\noindent Dear colleague,

The surface stress in your cooling float-zone silicon rod can be inferred from two things you can read from outside: the temperature of the surface and the shortening of a gauge length along it. The same readings give the linear expansion coefficient $\alpha$ and the thermal diffusivity $\kappa$, both of which I treat as unknown. I shall derive the relation, invert it for one set of readings, and carry their errors through.

\medskip\noindent\textbf{Premises.} My model is a long, homogeneous, isotropic, linearly elastic cylinder of radius $R$, with constant $\alpha$, $\kappa$, Young's modulus $E$ and Poisson's ratio $\nu$. It is free of stress at a uniform temperature $T_0$. The temperature change $\theta=T-T_0$ depends on the radius $r$ and the time $t$, has no axial variation, and obeys the heat equation without sources. The rod is in mechanical equilibrium, with no body force, no load on its lateral surface and no net axial force. The gauge length lies away from the ends, where I take cross-sections to stay plane, so that the axial strain $\varepsilon_z$ is uniform and the radial, hoop and axial directions are principal directions. Tension is positive, and a bar denotes the mean over the cross-section.

\medskip\noindent\textbf{The temperature.} The heat equation is
\begin{equation}
\frac{\partial\theta}{\partial t}=\frac{\kappa}{r}\frac{\partial}{\partial r}\left(r\frac{\partial\theta}{\partial r}\right).
\end{equation}
Let every point cool at the rate $C>0$, so that the left side equals $-C$, and let the surface value be $\theta_s=-Ct$. Two integrations, with $\theta$ regular on the axis and $\rho=r/R$, give
\begin{equation}\label{eq:profile}
\theta=\theta_s+2\Delta\,(1-\rho^2),\qquad \Delta=\frac{CR^2}{8\kappa}.
\end{equation}
The mean of $1-\rho^2$ is $1/2$. Hence $\bar\theta-\theta_s=\Delta$, and the axis is warmer than the surface by $2\Delta$.

Your rod rests at $T_0$ until the surface ramp begins at $t=0$, so it needs time to reach this profile. The difference from the profile vanishes at the surface and decays in the modes $J_0(j_k\rho)\exp(-j_k^2\kappa t/R^2)$, where $j_k$ is the $k$th positive zero of the Bessel function $J_0$. The Fourier--Bessel coefficients of $1-\rho^2$ are $8/[j_k^3J_1(j_k)]$, and the mean of $J_0(j_k\rho)$ is $2J_1(j_k)/j_k$. Therefore
\begin{equation}\label{eq:start}
\bar\theta-\theta_s=\Delta\left[1-\sum_{k=1}^{\infty}\frac{32}{j_k^4}\exp\left(-\frac{j_k^2\kappa t}{R^2}\right)\right].
\end{equation}
The weights $32/j_k^4$ are positive, and they add to one because the left side vanishes at $t=0$. The fraction of $\Delta$ still missing at time $t$ is thus at most $\exp(-j_1^2\kappa t/R^2)$, with $j_1=2.405$.

\medskip\noindent\textbf{The stress.} With the radial displacement $u(r)$, the radial and hoop strains are $\varepsilon_r=du/dr$ and $\varepsilon_\varphi=u/r$. Hooke's law and radial equilibrium read
\begin{equation}
\varepsilon_r=\frac{\sigma_r-\nu(\sigma_\varphi+\sigma_z)}{E}+\alpha\theta,\qquad
\frac{d(r\sigma_r)}{dr}=\sigma_\varphi ,
\end{equation}
with the other two strains following by cyclic exchange of the indices. Equilibrium implies $d(r^2\sigma_r)/dr=r(\sigma_r+\sigma_\varphi)$. Since $\sigma_r(R)=0$, the mean of $\sigma_r+\sigma_\varphi$ vanishes, and so does that of $\sigma_z$, because there is no axial force. The mean of $\varepsilon_r+\varepsilon_\varphi$ is $2u(R)/R$. Averaging Hooke's law over the section then gives
\begin{equation}\label{eq:mean}
\varepsilon_z=\frac{u(R)}{R}=\alpha\bar\theta .
\end{equation}
The length of the rod therefore measures its mean temperature, whatever the radial profile.

Eliminating the stresses between Hooke's law and equilibrium leaves
\begin{equation}
\frac{d}{dr}\left[\frac1r\frac{d(ru)}{dr}\right]=\frac{1+\nu}{1-\nu}\,\alpha\frac{d\theta}{dr}.
\end{equation}
The solution that is regular on the axis and satisfies Eq.~(\ref{eq:mean}) is
\begin{equation}
u=\frac{\alpha r\,[(1+\nu)\,m+(1-3\nu)\,\bar\theta\,]}{2(1-\nu)},\qquad
m(r)=\frac{2}{r^2}\int_0^r\theta\,r'\,dr' ,
\end{equation}
where $m(R)=\bar\theta$. With the biaxial modulus $M=E/(1-\nu)$, Hooke's law returns
\begin{equation}\label{eq:general}
\sigma_r=\frac{M\alpha}{2}(\bar\theta-m),\quad
\sigma_\varphi=\frac{M\alpha}{2}(\bar\theta+m-2\theta),\quad
\sigma_z=M\alpha(\bar\theta-\theta).
\end{equation}
For the profile of Eq.~(\ref{eq:profile}), $m=\theta_s+\Delta(2-\rho^2)$, and so
\begin{equation}
\sigma_r=\frac{\sigma_0}{2}(\rho^2-1),\quad
\sigma_\varphi=\frac{\sigma_0}{2}(3\rho^2-1),\quad
\sigma_z=\sigma_0(2\rho^2-1),
\end{equation}
where
\begin{equation}\label{eq:sigma}
\sigma_0=M\alpha\Delta=\frac{\alpha ECR^2}{8(1-\nu)\kappa}.
\end{equation}
The surface carries equal hoop and axial tensions $\sigma_0$, and the axis is compressed. The differences of the principal stresses are $\sigma_0\rho^2$, $\sigma_0(3\rho^2-1)/2$ and $\sigma_0(\rho^2-1)/2$. The largest shear stress is half the largest of their magnitudes, namely $\sigma_0/2$ at the surface. This bounds the resolved shear stress on any slip system in the model.

\medskip\noindent\textbf{The readings.} The following values are made for the exercise and rounded as data would be. The rod has a diameter of 100 mm and starts at $T_0=303$ K. Its surface cools at 10 K/min, and the gauge length is $L=200$ mm. Thermometer and length gauge are zeroed once, before the ramp. The shortening $D$ is then read each time the indicated drop $x$ of the surface temperature passes one of $n=7$ preset marks. The last column holds the residuals of the fit described below.

\begin{center}
\begin{tabular}{rrr}
$x$ (K) & $D$ (nm) & residual (nm)\\
\hline
8 & 3831 & $4.9$\\
10 & 4857 & $-9.0$\\
12 & 5908 & $2.1$\\
14 & 6954 & $8.3$\\
16 & 7978 & $-7.6$\\
18 & 9023 & $-2.4$\\
20 & 10069 & $3.7$\\
\end{tabular}
\end{center}

Each reading, the zero reading included, has an independent error of zero mean, with standard deviation $s_D=5$ nm for the gauge and $s_T=0.01$ K for the thermometer. The standard errors of the diameter, of $L$ and of $C$ are 0.2 mm, 0.2 mm and 0.5\%, independent of each other and of the reading errors.

\medskip\noindent\textbf{The inversion.} Once the start-up has decayed, $\bar\theta=-x+\Delta$, and Eq.~(\ref{eq:mean}) makes the shortening $D=-L\varepsilon_z$ a straight line:
\begin{equation}\label{eq:line}
D=Ax-B,\qquad A=\alpha L,\qquad B=\alpha L\Delta .
\end{equation}
Its two coefficients determine
\begin{equation}\label{eq:inverse}
\alpha=\frac{A}{L},\qquad \Delta=\frac{B}{A},\qquad
\kappa=\frac{CR^2A}{8B},\qquad \sigma_0=\frac{MB}{L}.
\end{equation}
The stress follows from the intercept, without $C$, $R$ or the slope. The elastic constants are absent from Eq.~(\ref{eq:line}), so these readings cannot determine $M$, and it has to be supplied.

I take the compiled values $c_{11}=165.64$ GPa, $c_{12}=63.94$ GPa and $c_{44}=79.51$ GPa for silicon (Oses 2018), and assume that the isotropic model has their Voigt averages as its bulk and shear moduli:
\begin{equation}
K_b=\frac{c_{11}+2c_{12}}{3},\qquad G=\frac{c_{11}-c_{12}+3c_{44}}{5},\qquad
M=\frac{18K_bG}{3K_b+4G}.
\end{equation}
This gives $M=212$ GPa, to which I assign an assumed, independent standard error of 3\%. The stresses below are those of this model.

Let angle brackets denote the mean over the $n$ marks, and put $S=\sum_i(x_i-\langle x\rangle)^2$. Least squares gives
\begin{equation}\label{eq:fit}
A=\sum_i w_iD_i,\qquad w_i=\frac{x_i-\langle x\rangle}{S},\qquad
B=A\langle x\rangle-\langle D\rangle .
\end{equation}
Here $\langle x\rangle=14$ K and $S=112$ K$^2$, and the fit yields $A=519.9$ nm/K and $B=333$ nm. From these, $\Delta=0.641$ K and $\kappa=0.813$ cm$^2$/s.

With this $\kappa$ I can check the use of a straight line. The first mark is passed at $t=48$ s. By Eq.~(\ref{eq:start}), the start-up then contributes at most $B\exp(-j_1^2\kappa t/R^2)=0.040$ nm to $D$, less than a fiftieth of $s_D$, and the bound falls at the later marks.

The plot below shows the surface stress $M\alpha(\bar\theta-\theta_s)$ against the drop $x=Ct$, from the first five modes of Eq.~(\ref{eq:start}) with the fitted $\alpha$ and $\kappa$ and with $C=10$ K/min. By Eq.~(\ref{eq:mean}) this stress equals $M(Ax-D)/L$, which turns each of your readings into a point. The stress rises from zero and levels off at $\sigma_0=0.353$ MPa before the first mark at 8 K, so all seven readings lie on the plateau.

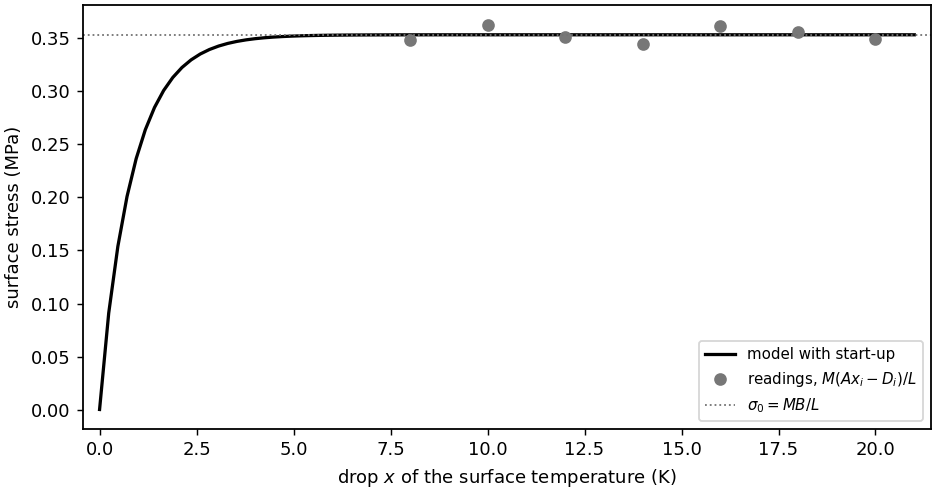

\medskip\noindent\textbf{Random errors.} If the thermometer reads too high by $\delta T_i$ as it passes a mark, the true drop exceeds the mark by that amount, and the rod is shorter by an extra $A\,\delta T_i$. Together with the gauge error $\delta D_i$ this makes one error $\eta_i=\delta D_i+A\,\delta T_i$. The zero reading contributes an error $\eta_0$ of the same kind, which is subtracted from every entry:
\begin{equation}
D_i=Ax_i-B+\eta_i-\eta_0,\qquad s^2=\mathrm{var}\,\eta_i=s_D^2+A^2s_T^2 .
\end{equation}
For your readings $s=7.2$ nm. Inserting this in Eq.~(\ref{eq:fit}) and using $\sum_i w_i=0$ gives the errors of the fitted coefficients,
\begin{equation}
\delta A=\sum_i w_i\eta_i,\qquad
\delta B=\langle x\rangle\,\delta A-\langle\eta\rangle+\eta_0 .
\end{equation}
The three terms of $\delta B$ are uncorrelated: $\eta_0$ is independent of the rest, and the covariance of $\delta A$ with $\langle\eta\rangle$ is proportional to $\sum_i w_i$. Since $\sum_i w_i^2=1/S$,
\begin{equation}\label{eq:var}
s_A^2=\frac{s^2}{S},\qquad
s_B^2=s^2\left(1+\frac1n+\frac{\langle x\rangle^2}{S}\right),\qquad
\mathrm{cov}(A,B)=\frac{s^2\langle x\rangle}{S}.
\end{equation}
Thus $s_A=0.68$ nm/K and $s_B=12.3$ nm, which is 3.7\% of $B$. The three terms in $s_B^2$ come from the zero reading, the scatter of the points, and the extrapolation to $x=0$. Extrapolation is the largest here. More marks cannot reduce the first term, so a single zero reading leaves at least 2.2\% in $B$.

The common error $\eta_0$ is absorbed by the intercept and leaves the residuals unchanged. Their sum of squares divided by $s^2$ therefore has the expectation $n-2=5$. The table gives 4.9.

To first order in the errors, $\delta\Delta=(\delta B-\Delta\,\delta A)/A$. Collecting the two terms in $\delta A$ before squaring takes account of the covariance:
\begin{equation}
s_\Delta^2=\frac{s^2}{A^2}\left[1+\frac1n+\frac{(\langle x\rangle-\Delta)^2}{S}\right].
\end{equation}
Logarithmic differentiation of Eq.~(\ref{eq:inverse}), with $\kappa=CR^2/(8\Delta)$, gives the remaining standard errors:
\begin{equation}
\frac{s_\alpha^2}{\alpha^2}=\frac{s_A^2}{A^2}+\frac{s_L^2}{L^2},\qquad
\frac{s_\kappa^2}{\kappa^2}=\frac{s_\Delta^2}{\Delta^2}+\frac{s_C^2}{C^2}+\frac{4s_R^2}{R^2},
\end{equation}
\begin{equation}
\frac{s_\sigma^2}{\sigma_0^2}=\frac{s_B^2}{B^2}+\frac{s_M^2}{M^2}+\frac{s_L^2}{L^2}.
\end{equation}
The parameters of the model are then
\begin{equation}
\alpha=(2.600\pm 0.004)\ \mathrm{ppm/K},\qquad
\kappa=(0.81\pm 0.03)\ \mathrm{cm^2/s},
\end{equation}
and its surface tension in the hoop and axial directions is
\begin{equation}
\sigma_0=(0.353\pm 0.017)\ \mathrm{MPa}.
\end{equation}
The largest shear stress is 0.18 MPa. The inferred $\alpha$ lies within its standard error of the compiled value for silicon, 2.6 ppm/K (Kaye and Laby). If you insert the inferred $\alpha$ and $\kappa$ in Eq.~(\ref{eq:sigma}), you recover the same $\sigma_0$. You must not treat the errors of its factors as independent there, because those of $C$ and $R$ are contained in $\kappa$ and cancel.

\medskip\noindent\textbf{Systematic errors.} Suppose first that the thermometer indicates $g$ times the true drop and that $C$ is taken from the same thermometer. The fitted slope becomes $A/g$, while $B$ is unchanged. The inferred $\alpha$ is divided by $g$, but $\sigma_0$ is unaffected, and so is $\kappa$, in which $C$ and $A$ appear as a product.

Suppose next that the indicated temperature $T_m$ follows the surface temperature $T_s$ with a response time $\tau$, according to $\tau\,dT_m/dt+T_m=T_s$. On a steady ramp $T_m=T_s+C\tau$, so every $D_i$ is raised by $AC\tau$. The slope and residuals are unchanged, and
\begin{equation}
\frac{\delta\sigma_0}{\sigma_0}=\frac{\delta B}{B}=-\frac{C\tau}{\Delta}=-\frac{8\kappa\tau}{R^2}.
\end{equation}
A slow thermometer makes you underestimate the stress, by a fraction that is independent of the cooling rate. With $R^2/(8\kappa)=3.85$ s, the bias stays below $s_B$ if $\tau$ is below 0.14 s.

Finally, relax the premise of constant $\alpha$, keeping the moduli and $\kappa$ constant. The elastic solution used $\alpha\theta$ as a given function of $r$, so it holds with any free thermal strain $\varepsilon_T(\theta)$ in its place. Take $\varepsilon_T=\alpha\theta+\alpha'\theta^2/2$. For the profile of Eq.~(\ref{eq:profile}) the mean of $\theta^2$ is $(x-\Delta)^2+\Delta^2/3$, and $D$ gains $-L\alpha'/2$ times this quantity. For marks placed symmetrically about $\langle x\rangle$, the least-squares line through $x^2$ is $2\langle x\rangle x-\langle x\rangle^2+S/n$. The fitted $B$ therefore shifts by
\begin{equation}
\delta B=-\frac{L\alpha'}{2}\left(\langle x\rangle^2-\frac{S}{n}-\frac{4\Delta^2}{3}\right),
\end{equation}
and the residuals change by $-(L\alpha'/2)[(x_i-\langle x\rangle)^2-S/n]$. The shift reaches $s_B$ in magnitude when $|\alpha'|/\alpha$ is 0.026\% per kelvin. No residual then changes by more than 1.4 nm, which is less than a quarter of $s$. Small residuals thus do not establish that the intercept is free of this bias.

One more reading removes it. Stop the ramp at the last mark and hold the surface at that temperature until the rod is uniform. The axial strain falls from $\bar\varepsilon_T$ to $\varepsilon_T(\theta_s)$, so the gauge shortens by a further $H=L[\bar\varepsilon_T-\varepsilon_T(\theta_s)]$. By Eq.~(\ref{eq:general}), the surface stress at the moment of stopping was
\begin{equation}
\sigma_\varphi(R)=\sigma_z(R)=M[\bar\varepsilon_T-\varepsilon_T(\theta_s)]=\frac{MH}{L},
\end{equation}
whatever the form of $\varepsilon_T$. As a difference of two readings, $H$ is free of the zero error and has the standard error $\sqrt2\,s=10.2$ nm, smaller than $s_B$. I therefore ask you to end the run with such a hold, using a thermometer whose response time meets the bound above.

\medskip\noindent With best wishes